# Airy stress function with a body force: does the plane stress solution carry over to plane strain?

**Question.** I have an isotropic elastic body loaded in the $xy$ plane, with a body force that comes from a potential $V(x,y)$. Which equation does the Airy stress function obey in plane stress, and which in plane strain? Can I turn one solution into the other by changing the elastic constants? My test case is a polysilicon cantilever of narrow rectangular section with a transverse load at its end. When I change the constants, does the whole tip deflection get rescaled, or just a part of it?

---

**Answer.** One change of constants converts all the in-plane equations. It leaves the shear modulus $G$ fixed, so the bending part of the deflection is rescaled and the shear part is not.

## Premises and conventions

Strains are small, and the material is linear, homogeneous and isotropic, with Young's modulus $E>0$ and Poisson's ratio $-1<\nu<1/2$. Tension is positive, $\varepsilon_{xy}=\tfrac12(\partial_xu_y+\partial_yu_x)$ is the tensor shear strain, and $G=E/[2(1+\nu)]$. The region in the $xy$ plane is simply connected, and all fields are smooth. The body force per volume is $\mathbf f=-\nabla V$. Subscripts on $\phi$ and $V$ denote derivatives.

- **Plane stress:** the faces of a plate normal to $z$ carry no traction. Stresses and displacements denote averages over the thickness, and the average $\sigma_{zz}$ is taken as zero.
- **Plane strain:** $u_z=0$, and $u_x,u_y$ do not depend on $z$.

In both cases the in-plane equilibrium equations are

$$\partial_x\sigma_{xx}+\partial_y\sigma_{xy}=V_x,\qquad \partial_x\sigma_{xy}+\partial_y\sigma_{yy}=V_y. \tag{1}$$

For the plate, averaging $\partial_z\sigma_{xz}$ and $\partial_z\sigma_{yz}$ gives differences of face tractions, which vanish. In plane strain these derivatives vanish because $\sigma_{xz}=\sigma_{yz}=0$.

## Step 1: the stress function

The first equation of (1) says that $(\sigma_{xx}-V,\ \sigma_{xy})$ has zero divergence. Hence there is a function $A$ with $\sigma_{xx}-V=A_y$ and $\sigma_{xy}=-A_x$. Likewise the second gives a function $B$ with $\sigma_{yy}-V=B_x$ and $\sigma_{xy}=-B_y$. Equating the two forms of $\sigma_{xy}$ gives $A_x=B_y$, which is the condition for a function $\phi$ with $A=\phi_y$ and $B=\phi_x$ to exist. Therefore

$$\sigma_{xx}=\phi_{yy}+V,\qquad \sigma_{yy}=\phi_{xx}+V,\qquad \sigma_{xy}=-\phi_{xy}. \tag{2}$$

## Step 2: compatibility

The strains must come from a displacement. Differentiating their definitions gives

$$\partial_y^2\varepsilon_{xx}+\partial_x^2\varepsilon_{yy}=2\,\partial_x\partial_y\varepsilon_{xy}. \tag{3}$$

Conversely, (3) is the integrability condition for a rotation $\omega$ defined by

$$\partial_x\omega=\partial_x\varepsilon_{xy}-\partial_y\varepsilon_{xx},\qquad \partial_y\omega=\partial_x\varepsilon_{yy}-\partial_y\varepsilon_{xy}.$$

With this $\omega$, the gradients $\nabla u_x=(\varepsilon_{xx},\ \varepsilon_{xy}-\omega)$ and $\nabla u_y=(\varepsilon_{xy}+\omega,\ \varepsilon_{yy})$ are integrable too. So (3) is also sufficient in a simply connected region.

## Step 3: plane stress

With $\sigma_{zz}=0$, Hooke's law reads

$$\varepsilon_{xx}=\frac{\sigma_{xx}-\nu\sigma_{yy}}{E},\qquad \varepsilon_{yy}=\frac{\sigma_{yy}-\nu\sigma_{xx}}{E},\qquad \varepsilon_{xy}=\frac{1+\nu}{E}\,\sigma_{xy}. \tag{4}$$

Insert (2) into (4), then (4) into (3), and multiply by $E$:

$$\phi_{yyyy}+\phi_{xxxx}-2\nu\phi_{xxyy}+(1-\nu)(V_{xx}+V_{yy})=-2(1+\nu)\phi_{xxyy}.$$

Moving the right-hand side over, the mixed derivative has the coefficient $-2\nu+2(1+\nu)=2$, so

$$\boxed{\nabla^4\phi=-(1-\nu)\nabla^2V\quad\text{(plane stress)}} \tag{5}$$

## Step 4: plane strain and the correspondence

Now $\varepsilon_{zz}=0$ requires $\sigma_{zz}=\nu(\sigma_{xx}+\sigma_{yy})$. Hooke's law then gives

$$\varepsilon_{xx}=\frac{\sigma_{xx}-\nu\sigma_{yy}-\nu^2(\sigma_{xx}+\sigma_{yy})}{E}
=\frac{1-\nu^2}{E}\left(\sigma_{xx}-\frac{\nu}{1-\nu}\sigma_{yy}\right),$$

where the last form uses $\nu(1+\nu)/(1-\nu^2)=\nu/(1-\nu)$. Exchanging $x$ and $y$ gives $\varepsilon_{yy}$. These are the normal strains of (4) with

$$\boxed{E\to E'=\frac{E}{1-\nu^2},\qquad \nu\to\nu'=\frac{\nu}{1-\nu}} \tag{6}$$

The shear law $\varepsilon_{xy}=\sigma_{xy}/(2G)$ has to agree as well. Since $1+\nu'=1/(1-\nu)$,

$$G'=\frac{E'}{2(1+\nu')}=\frac{E(1-\nu)}{2(1-\nu^2)}=\frac{E}{2(1+\nu)}=G.$$

So (6) converts every in-plane equation from plane stress to plane strain. Applied to (5), with $1-\nu'=(1-2\nu)/(1-\nu)$, it gives

$$\boxed{\nabla^4\phi=-\frac{1-2\nu}{1-\nu}\nabla^2V\quad\text{(plane strain)}} \tag{7}$$

Solving (6) for $E$ and $\nu$ gives the way back: $E\to E(1+2\nu)/(1+\nu)^2$ and $\nu\to\nu/(1+\nu)$.

If $\nabla^2V=0$, both equations reduce to $\nabla^4\phi=0$. With the same prescribed tractions, an in-plane stress field that solves one problem then solves the other.

## Step 5: the end-loaded cantilever

The beam occupies $0\le x\le L$, $|y|\le h/2$ and has width $b$ along $z$. A force $P$ along $+y$ acts on the end $x=L$, the edges $y=\pm h/2$ are free, and $V=0$. Let $I=bh^3/12$.

**Stresses.** Try $\phi=(L-x)F(y)$. Then $\nabla^4\phi=0$ requires $F''''=0$, and (2) gives

$$\sigma_{xx}=(L-x)F'',\qquad \sigma_{yy}=0,\qquad \sigma_{xy}=F'.$$

Constant terms in $F$ produce no stress, so take $F=a_1y+a_2y^2+a_3y^3$. Free edges require $F'(\pm h/2)=0$, hence $a_2=0$ and $a_1=-\tfrac34a_3h^2$. The end force is $P=b\int_{-h/2}^{h/2}F'\,dy=-\tfrac12a_3bh^3$, hence $a_3=-P/(6I)$ and $a_1=Ph^2/(8I)$. The stresses are

$$\sigma_{xx}=-\frac{P(L-x)y}{I},\qquad \sigma_{xy}=\frac{P}{2I}\left(\frac{h^2}{4}-y^2\right). \tag{8}$$

The end load is taken to be distributed as in (8), and the support is taken to supply the tractions of (8) at $x=0$.

**Displacements in plane stress.** Integrating $\varepsilon_{xx}=\sigma_{xx}/E$ and $\varepsilon_{yy}=-\nu\sigma_{xx}/E$ gives

$$u_x=-\frac{P}{EI}\left(Lx-\frac{x^2}{2}\right)y+p(y),\qquad u_y=\frac{\nu P(L-x)y^2}{2EI}+q(x).$$

The condition $\partial_yu_x+\partial_xu_y=\sigma_{xy}/G$ separates into a part in $x$ and a part in $y$, with a constant $C$:

$$q'(x)=\frac{P}{EI}\left(Lx-\frac{x^2}{2}\right)+C,\qquad p'(y)=\frac{Ph^2}{8GI}-C+\left(\frac{\nu}{E}-\frac1G\right)\frac{Py^2}{2I}.$$

The support is modelled by $u_x=u_y=0$ and $\partial_yu_x=0$ at $x=y=0$. The last condition means $p'(0)=0$, so $C=Ph^2/(8GI)$. Integrating $q'$ from $0$ to $L$ gives the tip deflection of the axis:

$$\delta_{\text{stress}}=\frac{PL^3}{3EI}+\frac{Ph^2L}{8GI}. \tag{9}$$

**Displacements in plane strain.** Here the same beam sits between rigid walls that enforce $u_z=0$ and transmit no shear. The force per width $P/b$, the in-plane tractions and the support conditions are unchanged, so (6) applies directly:

$$\delta_{\text{strain}}=\frac{(1-\nu^2)PL^3}{3EI}+\frac{Ph^2L}{8GI}. \tag{10}$$

The first term carries the factor $1-\nu^2$. The second contains $G$ and stays as it was.

## Numerical illustration

Take a model polysilicon beam, treated as isotropic, with assumed constants $E=$ 160 GPa and $\nu=$ 0.22. Its dimensions are $L=$ 100 µm, $h=$ 10 µm and $b=$ 2 µm, and the end load is $P=$ 5 × 10⁻⁵ N. The shear modulus follows as $G=$ 65.6 GPa.

| Quantity | Plane stress | Plane strain |
|---|---|---|
| Bending term (nm) | 625.0 | 594.8 |
| Shear term (nm) | 5.72 | 5.72 |
| Tip deflection (nm) | 630.7 | 600.5 |
| Largest $\lvert\sigma_{xx}\rvert$ (MPa) | 150 | 150 |
| Largest $\lvert\sigma_{zz}\rvert$ (MPa) | 0 | 33.0 |

The deflection ratio is $\delta_{\text{strain}}/\delta_{\text{stress}}=$ 0.95204, while $1-\nu^2=$ 0.95160. The ratio is the larger of the two because the shear term is not rescaled. For the narrow beam with free faces, the plane stress model gives a tip deflection of **630.7 nm**.

The deflection ratio falls towards $1-\nu^2$ as the beam gets longer and stays above it throughout, because the bending term grows as $L^3$ and the shear term only as $L$. The curve shows $\delta_{\text{strain}}/\delta_{\text{stress}}$ against $L$ with $h=$ 10 µm and $\nu=$ 0.22 held fixed; $E$, $P$ and $b$ cancel in the ratio.

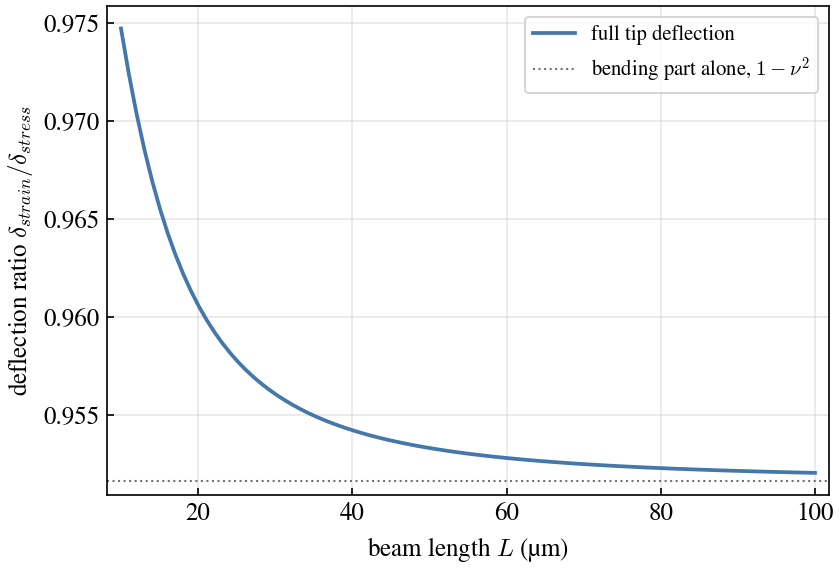

